\section*{Largest abrasive that stays within a softened surface layer}

An abrasive particle caught between a polishing pad and a wafer is pressed into the wafer by the pad and dragged across it. My wafer is a metal covered by a chemically softened layer, and I want the largest particle diameter for which the groove does not enter the metal. I calculate the load that the pad puts on the particle and the force with which the wafer resists a sliding particle at a given depth. Equating the two fixes the depth, which I then compare with the thickness of the layer.

\subsection*{Conventions and premises}

The $z$ axis is normal to the wafer and points towards the pad. The undisturbed surface is $z=0$, the layer fills $-t\le z\le 0$, and the metal fills $z<-t$. The particle is a sphere of diameter $d=2R$. Its lowest point is at $z=-\delta$, so $\delta$ is the depth of the groove and the centre is at $z=R-\delta$. I consider $0\le\delta\le R$. The outward unit normal of the sphere is $\mathbf n$, and the azimuth $\varphi$ is measured from the $x$ axis. A pressure $p$ on a surface element $dA$ exerts the force $-p\,\mathbf n\,dA$ on the sphere.

My premises are these.

\begin{enumerate}
\item The sphere is rigid. It slides along $+x$ at constant velocity and constant depth, without rotating, into a flat surface that carries the full layer. The pad and the wafer are the sole sources of force on it.

\item The layer and the metal are rigid and perfectly plastic, with hardnesses $H_s$ and $H_m$. An element of the sphere that lies below $z=0$ and advances into material carries a normal pressure equal to the hardness of the material at that place, and no shear traction. In particular, the pressure in the layer is $H_s$ at any distance from the metal.

\item An element that moves away from the material carries no pressure, because the groove does not spring back. Displaced material leaves the contact and builds no ridge.

\item The pad yields fully around the particle. It presses with its hardness $H_p$ on a cap centred on the top of the sphere, and I take this cap to be the whole upper hemisphere unless I say otherwise. The pad also supplies the horizontal force that keeps the sphere moving, and this force leaves the vertical load unchanged.

\item The hardnesses satisfy
\begin{equation}
0<\eta\equiv\frac{H_p}{H_s}<\frac12,
\qquad
k\equiv\frac{H_m}{H_s}\ge 1 .
\label{eq:ratios}
\end{equation}
\end{enumerate}

I say that the particle stays within the layer when $\delta\le t$.

\subsection*{Load from the pad}

Let $\psi$ be the polar angle measured from the top of the sphere, so that $n_z=\cos\psi$ and $dA=R^2\sin\psi\,d\psi\,d\varphi$. A cap of half-angle $\psi_p\le\pi/2$ under the pressure $H_p$ receives the downward force
\begin{equation}
F(\psi_p)=H_pR^2\int_0^{2\pi}\!d\varphi\int_0^{\psi_p}\cos\psi\,\sin\psi\,d\psi
=\pi R^2H_p\sin^2\psi_p .
\label{eq:cap}
\end{equation}
This is the hardness times the area of the cap projected on the wafer plane. For the whole hemisphere, $\psi_p=\pi/2$, the load is
\begin{equation}
F=\frac{\pi}{4}H_p d^2 .
\label{eq:load}
\end{equation}
Since $\delta\le R$, the upper hemisphere lies above $z=0$, and the pad contact does not overlap the wafer contact.

\subsection*{Resistance of the wafer}

For the lower half of the sphere I measure the polar angle $\theta$ from the lowest point. The normal and the height of a surface element are then
\begin{equation}
\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ -\cos\theta),
\qquad
z=R(1-\cos\theta)-\delta .
\label{eq:normal}
\end{equation}
The element lies below the original surface when $\theta<\theta_a$, where $\cos\theta_a=1-\delta/R$. The sphere therefore cuts the plane $z=0$ in a circle of radius $a=R\sin\theta_a$, with
\begin{equation}
a^2=R^2-(R-\delta)^2=\delta\,(d-\delta).
\label{eq:chord}
\end{equation}
An element advances into the material when its velocity has a positive component along $\mathbf n$. For motion along $+x$ this means $n_x>0$, or $-\pi/2<\varphi<\pi/2$. By premises 2 and 3, the front half of the submerged cap is loaded and the rear half is free.

Suppose first that $\delta\le t$. The pressure is $H_s$ over the whole loaded patch, and the upward force on an element is $-H_sn_z\,dA=H_s\cos\theta\,dA$. The total upward force is
\begin{equation}
N=H_sR^2\int_{-\pi/2}^{\pi/2}\!d\varphi\int_0^{\theta_a}\cos\theta\,\sin\theta\,d\theta
=\frac{\pi}{2}H_sa^2
=\frac{\pi}{2}H_s\,\delta\,(d-\delta).
\label{eq:lift}
\end{equation}

Suppose next that $\delta>t$. The tip of the sphere now reaches a distance $\delta-t$ into the metal. Equation~\eqref{eq:chord}, with $\delta-t$ in place of $\delta$, shows that the sphere cuts the interface in a circle of radius $a_m=R\sin\theta_m$, where $a_m^2=(\delta-t)(d-\delta+t)$. The pressure is $H_m$ for $\theta<\theta_m$ and $H_s$ for $\theta_m<\theta<\theta_a$. Splitting the integral at $\theta_m$ gives $N=(\pi/2)[H_ma_m^2+H_s(a^2-a_m^2)]$, that is,
\begin{equation}
N=\frac{\pi}{2}H_s\Bigl[\delta\,(d-\delta)+(k-1)(\delta-t)(d-\delta+t)\Bigr].
\label{eq:lift2}
\end{equation}
The second term vanishes at $\delta=t$, so the two expressions join continuously.

\subsection*{There is one equilibrium depth}

The sphere has no vertical acceleration, so $N(\delta)=F$. Before solving this equation I check that it has a single root. The slope of $N$ is
\begin{equation}
\frac{dN}{d\delta}=\frac{\pi}{2}H_s\times
\begin{cases}
d-2\delta, & \delta<t,\\[2pt]
(d-2\delta)+(k-1)(d-2\delta+2t), & \delta>t .
\end{cases}
\label{eq:slope}
\end{equation}
Both lines are positive for $\delta<R$, because $d-2\delta>0$ and $k\ge1$. Thus $N$ rises strictly and continuously from $N(0)=0$ to a value $N(R)\ge\pi H_sd^2/8$. The load \eqref{eq:load} equals $\pi\eta H_sd^2/4$, which is below $\pi H_sd^2/8$ because $\eta<1/2$. By the intermediate value theorem and the strict rise of $N$, there is one root, and no other, in $0<\delta<R$. This is the step that needs the bound on $\eta$ in \eqref{eq:ratios}.

\subsection*{Depth of a groove inside the layer}

If the root lies in the layer, I equate \eqref{eq:lift} with \eqref{eq:load}:
\begin{equation}
\frac{\pi}{2}H_s\,\delta\,(d-\delta)=\frac{\pi}{4}H_pd^2 .
\label{eq:balance}
\end{equation}
Dividing by $\pi H_sd^2/2$ and writing $\xi=\delta/d$ removes the diameter:
\begin{equation}
\xi\,(1-\xi)=\frac{\eta}{2}.
\label{eq:xi}
\end{equation}
The roots are $(1\pm s)/2$, with the abbreviation
\begin{equation}
s=\sqrt{1-2\eta},\qquad 0<s<1,\qquad (1-s)(1+s)=2\eta .
\label{eq:s}
\end{equation}
The upper sign would put the centre of the sphere below the surface, outside the range $\delta\le R$. From here on $\xi$ denotes the lower root, and the depth is
\begin{equation}
\delta=\xi d,\qquad \xi=\frac{1-s}{2}=\frac{\eta}{1+s}.
\label{eq:depth}
\end{equation}
The depth is proportional to the diameter. The load grows as $d^2$, and so does the bearing area at a fixed ratio $\delta/d$, so all grooves inside the layer have the same shape. Their contact angle follows from \eqref{eq:chord} and \eqref{eq:xi}:
\begin{equation}
\sin\theta_a=\frac{2a}{d}=\sqrt{2\eta},\qquad \cos\theta_a=s .
\label{eq:angle}
\end{equation}

The same pressure distribution gives the horizontal force that the pad has to supply. The backward force on an element is $H_sn_x\,dA$, so
\begin{equation}
T=H_sR^2\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi\int_0^{\theta_a}\sin^2\theta\,d\theta
=H_sR^2\,(\theta_a-\sin\theta_a\cos\theta_a).
\label{eq:drag}
\end{equation}
The factor that multiplies $H_s$ is the area of the circular segment of depth $\delta$, which is the cross-section of the groove:
\begin{equation}
A=\int_{R-\delta}^{R}2\sqrt{R^2-\zeta^2}\,d\zeta
=R^2\,(\theta_a-\sin\theta_a\cos\theta_a).
\label{eq:area}
\end{equation}
Here $\zeta$ is the distance below the centre of the sphere. Hence $T=H_sA$, and the work of sliding is $H_s$ per unit volume of groove.

\subsection*{The largest diameter}

There are two cases. If $\xi d\le t$, the depth \eqref{eq:depth} lies in the range where \eqref{eq:lift} holds. It solves the force balance, and by uniqueness it is the depth of the groove. If $\xi d>t$, no root can lie in the layer, since such a root would satisfy \eqref{eq:balance} and so would equal $\xi d$. The root that I have shown to exist must then lie in the metal. The particle therefore stays within the layer if and only if $d\le t/\xi$, which by \eqref{eq:depth} reads
\begin{equation}
\boxed{\;d\le d_*=\frac{2t}{1-s}
=t\,\frac{H_s}{H_p}\left(1+\sqrt{1-\frac{2H_p}{H_s}}\,\right).\;}
\label{eq:result}
\end{equation}
This holds under premises 1 to 5. The limit is proportional to $t$ and exceeds $2t$. It falls as $\eta$ rises, because $1-s$ rises with $\eta$. It does not contain $H_m$, because for $\delta\le t$ the sphere presses only on the layer, where premise 2 sets the pressure to $H_s$ at any distance from the metal.

The criterion can also be solved for the pad. For a given diameter $d>2t$, the strict rise of $N$ makes $\delta\le t$ equivalent to $F\le N(t)$. With \eqref{eq:load} and \eqref{eq:lift} this becomes
\begin{equation}
H_p\le 2H_s\,\frac{t}{d}\left(1-\frac{t}{d}\right).
\label{eq:pad}
\end{equation}

\subsection*{The form for a soft pad}

As $\eta\to0$, $s$ tends to 1, and the leading terms of \eqref{eq:depth} and \eqref{eq:result} are
\begin{equation}
\delta\simeq\frac{H_p}{2H_s}\,d,
\qquad
d_*\simeq d_0\equiv 2t\,\frac{H_s}{H_p}.
\label{eq:soft}
\end{equation}
The same expressions follow from replacing $\delta(d-\delta)$ by $\delta d$ in \eqref{eq:balance}. I obtain the error of this replacement in closed form by using \eqref{eq:s}:
\begin{equation}
d_0-d_*=\frac{t}{\eta}\,(1-s)=\frac{2t}{1+s}
=t\left[1+\frac{\eta}{2}+O(\eta^2)\right].
\label{eq:gap}
\end{equation}
Since $0<s<1$, the difference lies between $t$ and $2t$. As a fraction of $d_0$ it is $(1-s)/2=\xi$, which vanishes with $\eta$. Over the whole range \eqref{eq:ratios} I therefore have
\begin{equation}
2t\left(\frac{H_s}{H_p}-1\right)<d_*<2t\,\frac{H_s}{H_p}-t .
\label{eq:bounds}
\end{equation}
The condition $d<2tH_s/H_p$ is thus necessary for staying within the layer, and it becomes sufficient once the right-hand side is lowered by $2t$.

\subsection*{A partly embedded sphere, and a sphere that does not slide}

If the pad covers a cap with $\psi_p<\pi/2$, equation~\eqref{eq:cap} lowers the load by the factor $\sin^2\psi_p$. The derivation goes through with $\eta\sin^2\psi_p$ in place of $\eta$, and the limiting diameter rises. A particle that satisfies \eqref{eq:result} therefore stays within the layer at any such embedding.

If the sphere is pressed straight down instead of sliding, every element of the submerged cap advances into the material. The azimuthal integral in \eqref{eq:lift} then runs over $2\pi$, and the upward force at a given depth doubles. This is equivalent to replacing $\eta$ by $\eta/2$, so the limit for indentation is
\begin{equation}
d_{\mathrm{ind}}=\frac{2t}{\eta}\left(1+\sqrt{1-\eta}\,\right).
\label{eq:indent}
\end{equation}
It exceeds $2d_*$, because $\sqrt{1-\eta}>s$. A sphere with $d_*<d\le d_{\mathrm{ind}}$ stays within the layer when it is pressed in, but cuts the metal in steady sliding.

\subsection*{Depth in the metal above the limit}

For $d>d_*$ I write $u=\delta-t$ for the depth reached in the metal. Equating \eqref{eq:lift2} with \eqref{eq:load} gives
\begin{equation}
(t+u)(d-t-u)+(k-1)\,u\,(d-u)=\frac{\eta}{2}d^2 .
\label{eq:balance2}
\end{equation}
The left-hand side expands to $t(d-t)+(kd-2t)u-ku^2$, so
\begin{equation}
ku^2-Bu+Q=0,\qquad B=kd-2t,\qquad Q=\frac{\eta}{2}d^2-t\,(d-t).
\label{eq:quadratic}
\end{equation}
The constant term factorises as $Q=(\eta/2)(d-d_*)\bigl(d-2t/(1+s)\bigr)$. For $d>d_*>2t$ both $Q$ and $B$ are therefore positive. By \eqref{eq:slope}, $dN/d\delta=(\pi/2)H_s(B-2ku)$, and this slope is positive at the equilibrium depth. That selects the smaller root,
\begin{equation}
u=\frac{B-\sqrt{B^2-4kQ}}{2k}=\frac{2Q}{B+\sqrt{B^2-4kQ}} .
\label{eq:metal}
\end{equation}
It vanishes at $d=d_*$, in agreement with \eqref{eq:result}. To find how it starts, I differentiate \eqref{eq:quadratic} with respect to the diameter at $u=0$. There $\partial Q/\partial d=\eta d_*-t=ts$, and with $t=\xi d_*$ I get
\begin{equation}
\left.\frac{\partial u}{\partial d}\right|_{d_*}=\frac{ts}{kd_*-2t}=\frac{\xi s}{k-2\xi}.
\label{eq:onset}
\end{equation}
The cut in the metal begins linearly in $d-d_*$. A harder metal lowers its slope and leaves the threshold where it is.

\subsection*{Numerical illustration}

I take a model of a benzotriazole--copper film of thickness $t=3$~nm on copper. The three hardnesses are assumed parameters: $H_s=500$~MPa for the film, $H_m=1500$~MPa for the metal and $H_p=50$~MPa for the pad. The results below belong to this model.

The ratios are $\eta=0.10$ and $k=3.0$, so \eqref{eq:ratios} is satisfied. Equations~\eqref{eq:s} and \eqref{eq:depth} give $s=0.894$ and $\xi=0.0528$. The largest sliding sphere that stays within the film has, by \eqref{eq:result}, the diameter
\begin{equation}
d_*=56.8\ \mathrm{nm}.
\label{eq:number}
\end{equation}
The soft-pad form \eqref{eq:soft} gives $d_0=60$~nm. The difference of 3.17~nm lies between $t$ and $2t$, as \eqref{eq:gap} requires. For indentation without sliding, \eqref{eq:indent} gives $d_{\mathrm{ind}}=117$~nm.

A sphere of diameter $d_*$ carries the load $F=127$~nN. Its groove just reaches the copper, with a width $2a=25.4$~nm and a cross-section $A=51.4$~nm$^2$, and the force needed to drag it is $T=25.7$~nN.

A sphere of diameter 40~nm is below the limit. It ploughs to a depth of 2.11~nm and leaves 0.889~nm of film under the groove. A sphere of diameter 100~nm is above the limit, and by \eqref{eq:metal} it cuts 0.716~nm into the copper. To keep this larger sphere out of the copper, it suffices to thicken the film to at least $\xi d=5.28$~nm or, by \eqref{eq:pad}, to lower the pad hardness to at most 29.1~MPa.

The plot below shows the groove depth $\delta$ against the diameter, from \eqref{eq:depth} and \eqref{eq:metal}, at fixed $t=3$~nm and $\eta=0.10$, for the copper of this model ($k=3.0$), for a metal as soft as the film ($k=1$) and for a much harder one. Inside the film all three curves follow the line $\delta=\xi d$, so they reach the metal at the same diameter $d_*=56.8$~nm. Beyond it they separate: a harder metal is cut less deeply, but the threshold does not move.

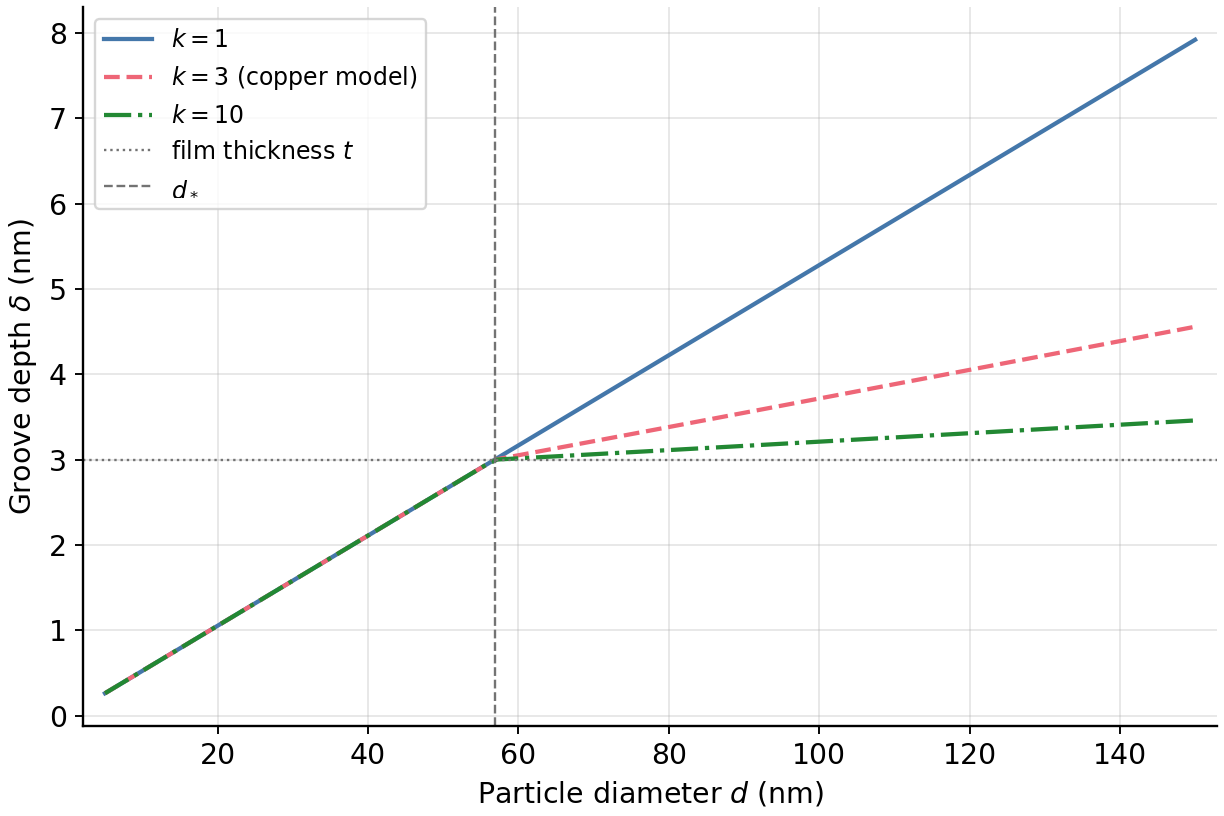

